# Thiele continuation of a GW self-energy at the conduction band edge of Si

## Problem

Work at zero temperature with $\hbar=1$, and measure energies from the Fermi level, placed at midgap. A space-time GW calculation yields the correlation self-energy in imaginary time $\tau$. Model its diagonal element at the conduction band edge of Si by

$$\sigma(\tau)=\begin{cases}w_1e^{-\xi_1\tau},&\tau<0,\\ -w_2e^{-\xi_2\tau},&\tau>0,\end{cases}$$

with the assumed values $\xi_1=$ −25 eV, $\xi_2=$ 20 eV, $w_1=$ 25 eV² and $w_2=$ 100 eV². Also assumed are the mean-field level $\varepsilon=$ 0.3 eV and the static term $\Delta=$ 4.4 eV, which is the exchange self-energy minus the mean-field exchange-correlation potential. All results below belong to this model.

The frequency convention is $\Sigma_c(i\omega)=\int_{-\infty}^{\infty}e^{i\omega\tau}\sigma(\tau)\,d\tau$, which continues to

$$\Sigma_c(z)=\sum_{m=1}^{2}\frac{w_m}{z-\xi_m}.\tag{1}$$

Above the Fermi level the time-ordered self-energy is $\Sigma_c(E+i0)$, which is real between the poles. The quasiparticle energy $E$ and weight $Z$ obey

$$E=\varepsilon+\Delta+\Sigma_c(E),\qquad Z=\frac{1}{1-\Sigma_c'(E)}.\tag{2}$$

The supplied data are four values of $F(\omega)=\int_{-\infty}^{\infty}e^{-i\omega\tau}\sigma(\tau)\,d\tau$:

| $j$ | $\omega_j$ (eV) | Re $F$ (eV) | Im $F$ (eV) |
|---|---|---|---|
| 1 | 5 | -3.74434 | 1.36878 |
| 2 | 10 | -3.13793 | 2.34483 |
| 3 | 20 | -1.89024 | 2.98780 |
| 4 | 40 | -0.71910 | 2.44944 |

Find the root $E$ between the Fermi level and 2 eV, and its weight, from the Thiele continued fraction in the form of Vidberg and Serene. For values $u_j$ at $N$ distinct nodes $z_j$ it reads

$$C_N(z)=\cfrac{a_1}{1+\cfrac{a_2(z-z_1)}{1+\cfrac{a_3(z-z_2)}{1+\cdots}}},\tag{3}$$

and ends with the denominator $1+a_N(z-z_{N-1})$. The coefficients are $a_p=g_p(z_p)$, where

$$g_1(z_j)=u_j,\qquad g_p(z_j)=\frac{g_{p-1}(z_{p-1})-g_{p-1}(z_j)}{(z_j-z_{p-1})\,g_{p-1}(z_j)},\quad 2\le p\le j.\tag{4}$$

For $N=4$, clearing the denominators and dividing above and below by $a_2a_4$ gives

$$C_4(z)=\frac{a_1[1+a_3(z-z_2)+a_4(z-z_3)]}{[1+a_2(z-z_1)][1+a_4(z-z_3)]+a_3(z-z_2)}=\frac{c_1z+c_0}{z^2+d_1z+d_0}.\tag{5}$$

## 1. A wrong attempt

**This attempt is wrong.** Its results carry a tilde.

**Line 1.** The table holds the self-energy on the imaginary axis, and the band edge lies above the Fermi level. Hence take $z_j=i\omega_j$ and $u_j=F(\omega_j)$.

**Line 2.** Recursion (4), applied to the unrounded data, gives:

| Coefficient | Real part | Imaginary part |
|---|---|---|
| $\tilde a_1$ (eV) | -3.74434 | 1.36878 |
| $\tilde a_2$ (1/eV) | 0.05845 | 0.00503 |
| $\tilde a_3$ (1/eV) | -0.00858 | -0.02611 |
| $\tilde a_4$ (1/eV) | -0.02480 | -0.01025 |

**Line 3.** In (5) this makes $\tilde c_1=$ -125 eV², $\tilde c_0=$ 2000 eV³, $\tilde d_1=$ -5 eV and $\tilde d_0=$ -500 eV².

**Line 4.** With $\tilde C_4$ in place of $\Sigma_c$, equation (2) gives the **wrong answer** $\tilde E=$ 0.972 eV, with $\tilde Z=$ 1.371.

## 2. The symptom

The weight exceeds one. For positive $w_m$, equation (1) gives

$$\Sigma_c'(E)=-\sum_m\frac{w_m}{(E-\xi_m)^2}<0,$$

so $0<Z<1$ at every real solution of (2). The attempt therefore has a slope of the wrong sign.

The fault can be seen before any continuation, because (1) also implies

$$\operatorname{Im}\Sigma_c(z)=-\operatorname{Im}z\,\sum_m\frac{w_m}{|z-\xi_m|^2}.$$

Values at nodes in the upper half plane must have negative imaginary parts. All four values used in Line 1 have positive ones.

A third sign is the tail: $z\Sigma_c(z)$ tends to $w_1+w_2>0$ at large $z$, whereas $z\tilde C_4(z)$ tends to $\tilde c_1<0$.

## 3. The faulty line

Line 1 is at fault. The kernel of $F$ is $e^{-i\omega\tau}$, so $F(\omega_j)=\Sigma_c(-i\omega_j)$: the data belong to the lower half plane. Attached to the nodes $+i\omega_j$, they sample the function

$$\Sigma_c(-z)=\sum_m\frac{-w_m}{z+\xi_m}.\tag{6}$$

Its poles are reflected through the Fermi level, and its residues are negative. The fraction of Line 3 indeed has poles at 25 eV and -20 eV, with residues -25 eV² and -100 eV². Evaluating it at a conduction energy $E$ returns the self-energy at $-E$, across the Fermi level.

The function (6) passes through all four assigned points, decays as $1/z$ and equals $\Sigma_c$ at $z=0$. None of these three checks can expose the fault.

## 4. The mended derivation

**Degrees.** Write $C_N=A_N/B_N$. The recurrence for the convergents of a continued fraction is

$$A_p=A_{p-1}+a_p(z-z_{p-1})A_{p-2},$$

and likewise for $B_p$, with $A_0=0$, $A_1=a_1$ and $B_0=B_1=1$. Assume that no $g_p(z_j)$ in (4) vanishes and that $B_N(z_j)\neq0$ at every node; both conditions hold for the two fractions computed here.

For $N=2M$, induction gives $\deg A_N\le M-1$ and $\deg B_N=M$, the leading coefficient of $B_N$ being $a_2a_4\cdots a_N$. The fraction is thus of type $[N/2-1\,/\,N/2]$. It decays as $1/z$ when $A_N$ has its full degree, and faster otherwise.

**Interpolation.** Solving (4) for $g_{p-1}(z_j)$ gives

$$g_{p-1}(z_j)=\frac{a_{p-1}}{1+(z_j-z_{p-1})\,g_p(z_j)}.$$

At $z=z_j$ the factor $z-z_j$ cuts off (3) after $a_j=g_j(z_j)$. Applying this identity for $p=j,\dots,2$ folds the fraction back to $g_1(z_j)$. Hence $C_N(z_j)=u_j$.

**Recovery of $M$ poles.** Let the data come from a sum of $M$ simple poles, $P/Q$, with $\deg P\le M-1$ and $\deg Q=M$. For $N=2M$ the polynomial $A_NQ-PB_N$ has degree at most $2M-1$ and vanishes at $2M$ nodes. It is therefore identically zero, and $C_{2M}=P/Q$. Applied to (6), this proves $\tilde C_4(z)=\Sigma_c(-z)$.

**Correct data.** Since $\sigma(\tau)$ is real, $\Sigma_c(i\omega)=F(\omega)^*$. Line 1 must read

$$z_j=i\omega_j,\qquad u_j=F(\omega_j)^*.$$

Recursion (4) now gives:

| Coefficient | Real part | Imaginary part |
|---|---|---|
| $a_1$ (eV) | -3.74434 | -1.36878 |
| $a_2$ (1/eV) | -0.05845 | 0.00503 |
| $a_3$ (1/eV) | 0.00858 | -0.02611 |
| $a_4$ (1/eV) | 0.02480 | -0.01025 |

Then $c_1=$ 125 eV², $c_0=$ 2000 eV³, $d_1=$ 5 eV and $d_0=$ -500 eV², which is (1) over a common denominator. Equation (2) yields the **correct answer** $E=$ 0.540 eV, with $Z=$ 0.768.

A second repair keeps the values $F(\omega_j)$ and moves the nodes to $-i\omega_j$. Conjugating all nodes and data conjugates every $a_p$, so the fraction becomes $C_4(z^*)^*$. On the real axis this has the same real part as $C_4$ and the opposite imaginary part. The latter vanishes between the model's poles, so $E$ and $Z$ are unchanged.

## 5. Size of the error

The attempt puts the model's band edge too high by $\tilde E-E=$ 0.432 eV. This is 39 % of the fundamental gap of Si, 1.12 eV at 300 K (compiled value, Wing 2021). The weight is too large by a factor of 1.79.

To see what sets the shift, expand to first order about the Fermi level: $\Sigma_c(\pm E)\approx\Sigma_c(0)\mp sE$, with $s=\sum_m w_m/\xi_m^2=$ 0.29. Put $D=\varepsilon+\Delta+\Sigma_c(0)=$ 0.70 eV. For $s<1$,

$$E\approx\frac{D}{1+s},\qquad \tilde E\approx\frac{D}{1-s},\qquad \tilde E-E\approx\frac{2sD}{1-s^2}\approx\frac{2s}{1-s}\,E.$$

The estimate $2sD/(1-s^2)$ is 0.443 eV, which is 2.6 % above the full result. To this order the error is proportional to the distance of the level from the Fermi level.

The expansion $\Sigma_c(\pm E)\approx\Sigma_c(0)\mp sE$ can be read off the graphical solution of (2), in which $C_4(E)$ and $\tilde C_4(E)$ are plotted with the line $E-\varepsilon-\Delta$ for $\varepsilon+\Delta=$ 4.7 eV. The two fractions agree at the Fermi level and leave it almost linearly, with opposite slopes. The falling, correct curve meets the line at 0.540 eV, whereas the rising, reflected one meets it only at 0.972 eV, where its positive slope makes $\tilde Z>1$.

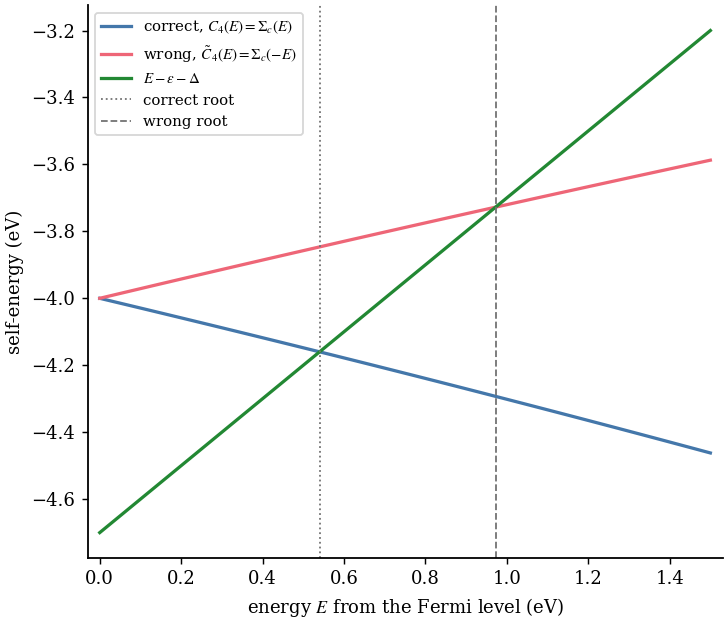

Finally, move the Fermi level to a position $\mu$ within the gap, with nodes $\mu+i\omega_j$, holding $\varepsilon$, $\Delta$ and the poles fixed on the original energy scale. Equation (2) does not contain $\mu$, so $E$ stays put. The attempt reflects about $\mu$ and solves $\tilde E=\varepsilon+\Delta+\Sigma_c(2\mu-\tilde E)$. Differentiating, with $\tilde Z=1/[1+\Sigma_c'(2\mu-\tilde E)]$, gives

$$\frac{d\tilde E}{d\mu}=2(1-\tilde Z).$$

At midgap this equals -0.74, so the wrong band edge falls as the Fermi level is raised.